# Why does a buried-layer step on Si(001) forget its shape during epitaxy?

**Question.** A long, straight step of height $d=$ 100 nm, left by a buried-layer process, is overgrown with silicon from $\mathrm{SiCl_4}$ on Si(001). I describe the surface by its height $h(x,t)$, with $x$ in the wafer plane and across the step, and by its slope $p=\partial h/\partial x$. The growth rate along the wafer normal depends on the local slope:

$$\frac{\partial h}{\partial t}=V(p),\qquad V(p)=V_0+bp+\tfrac12cp^2,\qquad c\neq0 .$$

My model uses assumed values $V_0=$ 15 nm/s and $c=$ 300 nm/s, and an assumed initial step width $w=$ 2000 nm. The slope has one sign across the step. I am told that the slope profile tends to a triangle of width $\sqrt{2d|c|t}$ and peak $\sqrt{2d/(|c|t)}$, whatever the initial shape. How does this follow, and can it be shown in two independent ways?

---

**Answer.** The triangle follows from the slope equation and conservation of the step height. It also follows from the height equation, which a change of variable makes linear. Both routes bound the influence of the initial shape.

## Setting up

**Meaning of $c$.** Let $R(\theta)$ be the growth rate along the local surface normal, with $p=\tan\theta$. Then $V=R(\theta)\sqrt{1+p^2}$, and expansion about $p=0$ gives

$$V_0=R(0),\qquad b=R'(0),\qquad c=R(0)+R''(0).$$

The curvature of the orientation dependence therefore enters through $c$.

**Reduced variables.** Differentiating the growth law with respect to $x$ gives $p_t=(b+cp)\,p_x$. Let $s_0=\pm1$ be the sign of the slope, and define

$$k=|c|,\qquad P=s_0p\ge0,\qquad \eta=-s_0\,\mathrm{sgn}(c)\,(x+bt).$$

The slope equation becomes

$$P_t+kPP_\eta=0. \tag{1}$$

The coefficient $b$ has become a drift of the whole pattern by $-bt$ in $x$. It changes neither width nor slope.

Choose the origin so that the initial slope $P_0(\eta)$ vanishes outside $0\le\eta\le w$. Its area is the step height, $\int P_0\,d\eta=d$. Define also

$$L(t)=\sqrt{2kdt}.$$

## Derivation 1: characteristics and conserved height

By (1), $P$ is constant along lines $d\eta/dt=kP$. A line that starts at $y$ and reaches $\eta$ at time $t$ therefore has

$$P=\frac{\eta-y}{kt}. \tag{2}$$

Larger slopes travel faster and catch up with smaller ones. Where they meet, the slope jumps and the surface has a corner, called a front here. The front rule is that characteristics run into a front from both sides and none leave it. Hence a line traced back from any point off a front reaches $t=0$. If $P_0$ itself has an upward jump, a fan of lines starts there, and (2) holds with $y$ at the jump.

**The slope inside the pulse.** Where $P>0$, the starting point lies in $0\le y\le w$, so

$$\frac{\eta-w}{kt}\le P\le\frac{\eta}{kt}. \tag{3}$$

**No gaps beyond $w$.** Suppose $P=0$ at some $\eta>w$ off a front. Its characteristic has stood still at $\eta$ since $t=0$. No characteristic has crossed it, so all nonzero slope still lies to its left. The pulse thus fills the interval from $w$ to a leading front at $s(t)$, once that front has passed $w$.

**The area.** Both terraces have $p=0$ and rise at the same rate $V_0$, so $\int P\,d\eta=d$ at all times. The upper bound in (3) gives

$$d\le\int_0^s\frac{\eta}{kt}\,d\eta=\frac{s^2}{2kt}\quad\Rightarrow\quad s\ge L .$$

Once $L>w$, the lower bound gives

$$d\ge\int_w^s\frac{\eta-w}{kt}\,d\eta=\frac{(s-w)^2}{2kt}\quad\Rightarrow\quad s\le L+w .$$

Together with (3), evaluated just behind the front, this yields

$$L\le s\le L+w,\qquad \frac{L-w}{kt}\le P_{\max}\le\frac{L+w}{kt}. \tag{4}$$

Since $w$ is fixed and $L$ grows as $\sqrt t$, the relative deviations are at most $w/L$ and tend to zero. In the scaled coordinate $\eta/L$, (3) becomes a straight line from zero to the front. The limiting pulse is therefore

$$\boxed{P=\frac{\eta}{|c|t}\ \ (0<\eta<L),\qquad L=\sqrt{2d|c|t},\qquad P_{\max}=\frac{L}{|c|t}=\sqrt{\frac{2d}{|c|t}}}$$

and $P=0$ elsewhere. Its area is $\tfrac12LP_{\max}=d$.

## Derivation 2: a linear equation for the height

This route uses neither characteristics nor the front rule. Add a weak smoothing term $\nu h_{xx}$, with $\nu>0$, to the growth law, and let $\nu\to0$ at the end. Write

$$h=h_-+V_0t-\mathrm{sgn}(c)\,G(\eta,t),$$

where $h_-$ is the initial height of the terrace at $\eta<0$. Then $G_\eta=P$, and $G$ runs from $0$ on that terrace to $d$ on the other. The growth law becomes

$$G_t+\tfrac k2G_\eta^2=\nu G_{\eta\eta}.$$

Put $G=-(2\nu/k)\ln\varphi$. The terms in $\varphi_\eta^2$ cancel, leaving the diffusion equation $\varphi_t=\nu\varphi_{\eta\eta}$. Its solution for the initial height $G_0(y)$ is

$$\varphi=\frac1{\sqrt{4\pi\nu t}}\int_{-\infty}^{\infty}\exp\left\{-\frac{k}{2\nu}\left[G_0(y)+\frac{(\eta-y)^2}{2kt}\right]\right\}dy .$$

As $\nu\to0$, the smallest value of the bracket determines the logarithm of the integral:

$$G(\eta,t)=\min_y\left[G_0(y)+\frac{(\eta-y)^2}{2kt}\right]. \tag{5}$$

**Bounds on the height.** A larger $G_0$ cannot give a smaller minimum. The initial profile lies between two sharp steps of height $d$, one at $w$ and one at $0$. For a sharp step at $a$, the minimum is either $d$, from the far terrace, or a parabola from the near one. Hence

$$\min\left[d,\frac{(\eta-w)_+^2}{2kt}\right]\le G\le\min\left[d,\frac{\eta_+^2}{2kt}\right], \tag{6}$$

where $(z)_+$ is $z$ for $z>0$ and zero otherwise. The height reaches $d$ between $\eta=L$ and $\eta=L+w$.

**The slope.** Take $L>w$ and a point $\eta>w$ where $G<d$. A minimiser $y_*$ of (5) then lies in $0\le y_*\le w$: a negative $y$ is improved by moving to zero, and $y>w$ costs at least $d$. Where the minimiser is unique, differentiating (5) gives

$$P=G_\eta=\frac{\eta-y_*}{kt}.$$

With $0\le y_*\le w$ and the front between $L$ and $L+w$, the scaled slope tends to the same triangle. Its width $L$ came from the height at which a parabola meets the far terrace, without an area integral.

**The front for a given shape.** The pulse ends where the bracket in (5) is at least $d$ for every $y$. For $L>w$ this gives

$$s(t)=\max_{0\le y\le w}\left[y+L\sqrt{1-G_0(y)/d}\,\right]. \tag{7}$$

## Your step in numbers

Take two initial shapes with the same $d$ and $w$.

* **Uniform ramp:** $G_0=dy/w$. When $L\ge2w$, the minimum in (5) lies at $y=0$ for every $0<\eta<L$, because the derivative of the bracket with respect to $y$ is at least $d/w-2d/L\ge0$ on the ramp. The profile is then the triangle itself.
* **Rounded step:** $G_0=d(3u^2-2u^3)$ with $u=y/w$. Equation (7) becomes $s=\max_u[wu+L(1-u)\sqrt{1+2u}]$, and the slope just behind the front is $(s-y_*)/(kt)$, where $y_*=wu_*$ is the maximising point.

| Growth time (s) | Layer thickness $V_0t$ (nm) | Front, ramp (nm) | Front, rounded (nm) | Front slope, ramp | Front slope, rounded |
|---:|---:|---:|---:|---:|---:|
| 600 | 9000 | 6000 | 6120 | 0.0333 | 0.0326 |
| 2400 | 3.600 × 10⁴ | 1.200 × 10⁴ | 1.206 × 10⁴ | 0.0167 | 0.0166 |

Both times satisfy $L>2w$. Fourfold growth time doubles the triangle's width and halves its peak slope. The step height stays at 100 nm: what washes out is the slope, not the height difference between the terraces.

The scaled slope $ktP/L$ is plotted against $\eta/L$ for the rounded step after 80, 200 and 600 s of growth, together with the limiting triangle; $d=$ 100 nm, $c=$ 300 nm/s and $w=$ 2000 nm are held fixed. With time the rounded profile approaches the triangle: its front moves back towards $\eta/L=1$, and the scaled slope just behind the front rises towards 1.

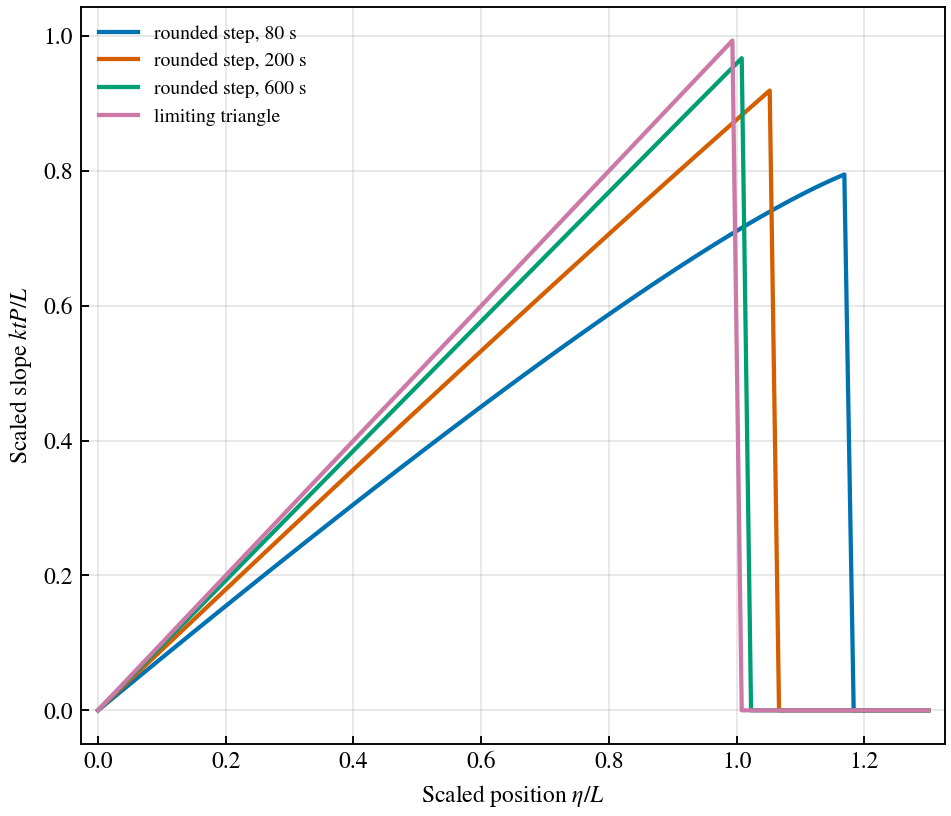

Where the slope profile is the triangle, the surface between the terraces is a parabola. With your positive $c$, the front is a corner at the lower terrace; for negative $c$, it would be at the upper one. This follows from the sign in front of $G$.

## What each route assumes

**Both routes** assume a straight step, a local growth law constant in time, and a quadratic $V(p)$ over all slopes present. They also take the initial transition to have finite width $w$, and the triangle is the limit $L\gg w$.

**Derivation 1** assumes a bounded, piecewise smooth initial slope of one sign. It takes the front rule as a premise and uses conservation of $\int P\,d\eta$.

**Derivation 2** replaces the front rule by smoothing with $\nu\to0$. With lengths measured in $L$, the exponent carries the factor $kd/(2\nu)$, so weak smoothing means $\nu\ll kd/2$, a condition that does not change with time. The bounds (6) need $0\le G_0\le d$ inside the transition. A slope of one sign guarantees this, but this route also covers a step with small reversals of slope, provided its height stays between the two terraces.